# Tunnelling through an indirect gap with the help of a phonon

**Conventions.** The field has magnitude $F$ and $q>0$ is the elementary charge. The $x$ axis points along the direction in which the band edges fall, so $E_v(x)=-qFx$ and $E_c(x)=E_g-qFx$. Both bands are parabolic, with a principal axis of each mass tensor along $x$. The masses along the field are $m_c$ and $m_v$, both positive. The transverse masses enter through $m_{\perp}=\sqrt{m_ym_z}$, with a further index $c$ or $v$. The valence band is full and the conduction band is empty. The upper sign stands for phonon emission, the lower for absorption, and $\hbar\omega<E_g$.

Cover each solution until you have answered the prompt before it.

## Problem 1. Which energy must be tunnelled through?

An electron leaves the valence band with energy $E$ and enters the conduction band after exchanging one phonon. At a point $x$ inside the gap, find the sum of its depth above the valence edge before the exchange and its depth below the conduction edge after it.

**Predict:** does emitting a phonon make the barrier larger or smaller?

**Solution.** The two depths are

$$u_v=E-E_v(x)=E+qFx,\qquad u_c=E_c(x)-(E\mp\hbar\omega)=E_g-qFx-E\pm\hbar\omega .$$

The position cancels in their sum:

$$u_v+u_c=E_\pm,\qquad E_\pm=E_g\pm\hbar\omega .$$

Emission makes the barrier larger, because the electron arrives with less energy and has to travel farther down the field to reach the conduction band. The distance between the turning points is $E_\pm/(qF)$.

## Problem 2. Where does the phonon act?

Take zero transverse momentum. The envelope functions decay with $\kappa_v=\sqrt{2m_vu_v}/\hbar$ before the exchange and $\kappa_c=\sqrt{2m_cu_c}/\hbar$ after it. Find the exchange point with the largest exponential weight, and that weight.

**Predict:** if $\kappa_v<\kappa_c$ at some point, should the exchange happen there or farther along?

**Solution.** Farther along: the electron gains weight by staying on the branch that decays more slowly. The weight is $e^{-\Phi}$, where $\Phi$ is twice the integral of the decay constant along the path. With $u=u_v$ and $dx=du/(qF)$,

$$\Phi(u)=\frac{4\sqrt2}{3\hbar qF}\left[\sqrt{m_v}\,u^{3/2}+\sqrt{m_c}\,(E_\pm-u)^{3/2}\right].$$

Its derivative is $\Phi'(u)=2(\kappa_v-\kappa_c)/(qF)$. It changes from negative to positive where $\kappa_v=\kappa_c$, so this point is the minimum of $\Phi$. The condition $m_vu=m_c(E_\pm-u)$ gives

$$u_v^*=\frac{m_c}{m_c+m_v}E_\pm,\qquad u_c^*=\frac{m_v}{m_c+m_v}E_\pm .$$

Inserting these depths gives

$$\Phi^*=\frac{4\sqrt{2m_r}\,E_\pm^{3/2}}{3\hbar qF},\qquad \frac1{m_r}=\frac1{m_c}+\frac1{m_v}.$$

The reduced mass contains the masses along the field.

## Problem 3. What does transverse motion contribute?

Find the local density of states $g(u)$ of one band, per spin, at depth $u$ in the gap.

**Predict:** transverse energy $\varepsilon$ deepens the barrier from $u$ to $u+\varepsilon$. Will a stronger field admit a wider or a narrower range of $\varepsilon$?

**Solution.** Motion along $x$ in a uniform field is described by the Airy function. Define

$$\theta=\left(\frac{\hbar^2q^2F^2}{2m}\right)^{1/3},\qquad \ell=\frac{\theta}{qF},$$

where $m$ is the band's mass along the field. The energy-normalised density along $x$ is $\mathrm{Ai}^2[(u+\varepsilon)/\theta]/(\ell\theta)$. The transverse states contribute $m_\perp d\varepsilon/(2\pi\hbar^2)$ per area. Hence

$$g(u)=\frac{m_\perp}{2\pi\hbar^2\ell}\,R\!\left(\frac u\theta\right),\qquad R(z)=\int_z^\infty\mathrm{Ai}^2(t)\,dt=\mathrm{Ai}'^2(z)-z\,\mathrm{Ai}^2(z).$$

To check the normalisation, go deep into the band, $z\to-\infty$. There $R\to\sqrt{|z|}/\pi$, and $g$ becomes the bulk density $m_\perp\sqrt{2m|u|}/(2\pi^2\hbar^3)$.

Deep in the gap, $R(z)\simeq e^{-4z^{3/2}/3}/(8\pi z)$, so

$$g(u)\simeq\frac{m_\perp qF}{16\pi^2\hbar^2u}\exp\left[-\frac{4\sqrt{2m}\,u^{3/2}}{3\hbar qF}\right].$$

The prefactor has one power of $F$. It comes from the transverse integral: the exponential weight falls over a range $\varepsilon\sim\hbar qF/(2\sqrt{2mu})$, which widens in proportion to the field. At fixed $\varepsilon$ the prefactor of the density along $x$ contains $\ell\sqrt\theta=\hbar/\sqrt{2m}$, which does not depend on $F$.

## Problem 4. How do the two bands combine?

Let the phonon coupling between the envelope functions be

$$H'=\sqrt{\frac{\Lambda}{V}}\sum_{\mathbf Q}\left(a_{\mathbf Q}e^{i\mathbf Q\cdot\mathbf r}+a_{\mathbf Q}^\dagger e^{-i\mathbf Q\cdot\mathbf r}\right),$$

where $V$ is the volume and $\mathbf Q$ is measured from the wave vector that joins the two band extrema. Take $\Lambda$ and $\hbar\omega$ independent of $\mathbf Q$, and let the coupling conserve spin. Find the generation rate per volume for one conduction valley.

**Predict:** the final transverse momentum may differ from the initial one. Will the rate contain one transverse integral or two?

**Solution.** Two. The phonon sum with constant coupling follows from Parseval's theorem:

$$\frac1V\sum_{\mathbf Q}\left|\int\psi_c^*e^{\mp i\mathbf Q\cdot\mathbf r}\psi_v\,d^3r\right|^2=\int|\psi_c|^2|\psi_v|^2\,d^3r .$$

The transition is therefore local in position, and the two bands enter through separate densities of states. Let $N$ be the Bose occupation, with $n_+=N+1$ for emission and $n_-=N$ for absorption. Fermi's golden rule with two spin directions gives

$$G_\pm=\frac{4\pi\Lambda}{\hbar}\,n_\pm\int_{-\infty}^{\infty}g_v(u)\,g_c(E_\pm-u)\,du .$$

Each $g$ contains its own transverse integral.

## Problem 5. Assemble the rate

Evaluate $G_\pm$ to leading order for $\Phi^*\gg1$ at fixed mass ratio.

**Predict:** two transverse integrals supply $F^2$. Which step is left to supply another power, and how large is it?

**Solution.** The remaining step is the integral over $u$. Insert the two gap tails: their exponents add up to $\Phi(u)$ of Problem 2. Around the minimum,

$$\Phi''(u_v^*)=\frac{\sqrt2\,(m_c+m_v)}{\hbar qF\sqrt{m_rE_\pm}} .$$

The Gaussian integral is $\sqrt{2\pi/\Phi''}$, which is proportional to $F^{1/2}$. The slowly varying factors $1/(u_vu_c)$ are taken at the minimum. Thus

$$G_\pm=A\,n_\pm\frac{(qF)^{5/2}}{E_\pm^{7/4}}\exp\left(-\frac{B_\pm}{F}\right),\qquad B_\pm=\frac{4\sqrt{2m_r}\,E_\pm^{3/2}}{3\hbar q},$$

$$A=\frac{2^{1/4}\,\Lambda\,m_{\perp c}m_{\perp v}\sqrt{m_cm_v}}{64\,\pi^{5/2}\hbar^{9/2}m_r^{5/4}} .$$

The total for one valley is

$$G=A(qF)^{5/2}\left[\frac{N+1}{(E_g+\hbar\omega)^{7/4}}e^{-B_+/F}+\frac{N}{(E_g-\hbar\omega)^{7/4}}e^{-B_-/F}\right].$$

The power $5/2$ is the sum $1+1+\tfrac12$: one from each transverse integral and one half from the spread of exchange points around the minimum.

## Problem 6. Silicon with the field along [100]

Apply the result at 300 K and 0.1 V/nm, with a TA phonon energy set to 18 meV. The compiled fundamental gap is 1.12 eV at 300 K (Wing 2021). The compiled direct gap is 3.35 eV, with no temperature stated (Tiago 2004). The fundamental gap is the smaller one, so the indirect result is applied to it.

The band model is assumed: six equivalent conduction valleys with axes along the ⟨100⟩ directions, longitudinal mass 0.9 $m_0$ and transverse mass 0.2 $m_0$, and one isotropic valence band of mass 0.3 $m_0$, where $m_0$ is the free-electron mass. The coupling is also assumed, $\Lambda=$ 3 × 10⁻⁴ eV² nm³, the same for all valleys.

**Predict:** which valleys carry the current, and does emission or absorption contribute more?

**Solution.** The phonon occupation is $N=$ 0.994. The two barrier energies are $E_+=$ 1.138 eV and $E_-=$ 1.102 eV.

The field selects the mass. Two valleys have their long axis along it, so $m_c=m_l$ and $m_{\perp c}=m_t$. In the other four, $m_c=m_t$ and $m_{\perp c}=\sqrt{m_lm_t}$. The rates below are per valley.

| Quantity | Four valleys, $m_c=m_t$ | Two valleys, $m_c=m_l$ |
|---|---|---|
| $m_r/m_0$ | 0.120 | 0.225 |
| $B_+$ (V/nm) | 2.87 | 3.93 |
| $B_-$ (V/nm) | 2.74 | 3.75 |
| $G_+$ (cm⁻³ s⁻¹) | 3.25 × 10¹⁶ | 3.66 × 10¹¹ |
| $G_-$ (cm⁻³ s⁻¹) | 6.63 × 10¹⁶ | 1.23 × 10¹² |

Summing over all six valleys gives the model's generation rate, 3.95 × 10¹⁷ cm⁻³ s⁻¹. The two valleys with the long axis along the field supply a fraction 8.07 × 10⁻⁶ of it. The four with the smaller mass along the field carry the rest.

Now compare the phonon processes in those four valleys. Since $N/(N+1)=e^{-\hbar\omega/k_BT}$,

$$\frac{G_-}{G_+}=e^{-\hbar\omega/k_BT}\left(\frac{E_+}{E_-}\right)^{7/4}\exp\left(\frac{B_+-B_-}{F}\right).$$

The ratio is 2.04: absorption contributes more, because its lower barrier outweighs its smaller occupation factor.

**Predict:** will a stronger field preserve this order?

The last exponential falls as $F$ grows, so the advantage shrinks. Setting the ratio to one gives the crossover field

$$F_\times=\frac{B_+-B_-}{\hbar\omega/k_BT-\tfrac74\ln(E_+/E_-)} .$$

For the four valleys of this model it is 0.211 V/nm. Below it absorption leads; above it emission leads.

The ratio $G_-/G_+$ from the closed-form rates is plotted against the field for one of the four valleys with $m_c=m_t$, at 300 K and a phonon energy of 18 meV, with the gap and masses held fixed. It falls steadily as the field grows and passes through one at $F_\times$, where the lead changes from absorption to emission.

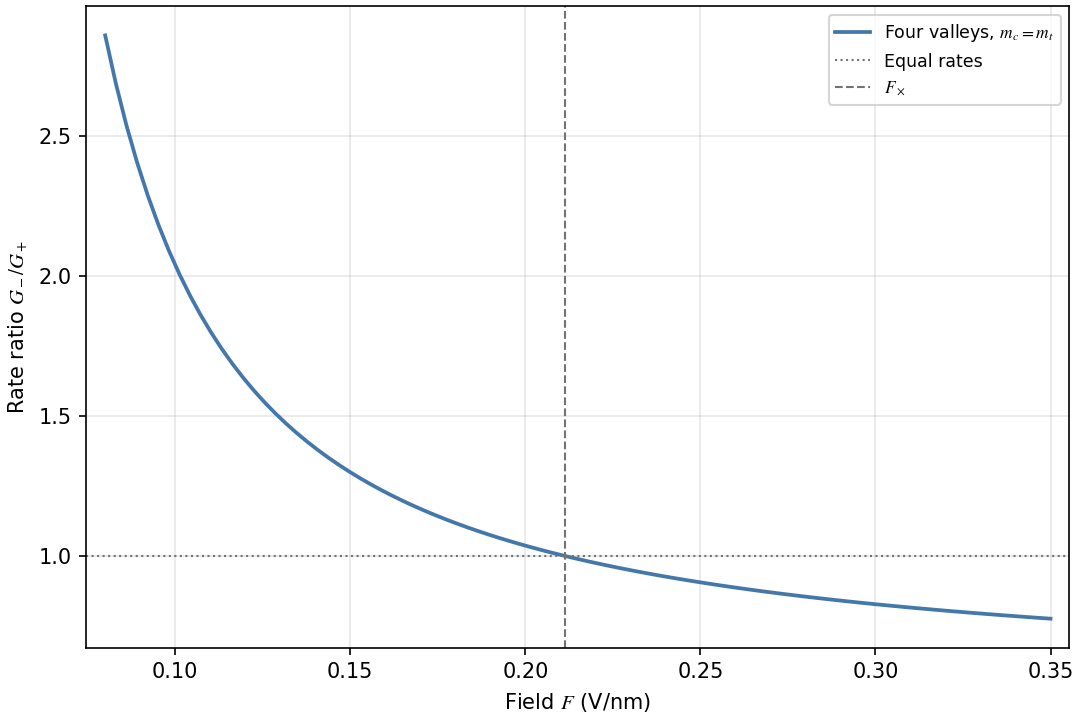

As a final check, evaluate the integral of Problem 4 numerically with the full Airy densities. For emission into one of the four valleys at 0.1 V/nm, it gives 0.920 times the closed-form rate. At one tenth of this field the factor is 0.991, closer to one, as the leading-order derivation requires.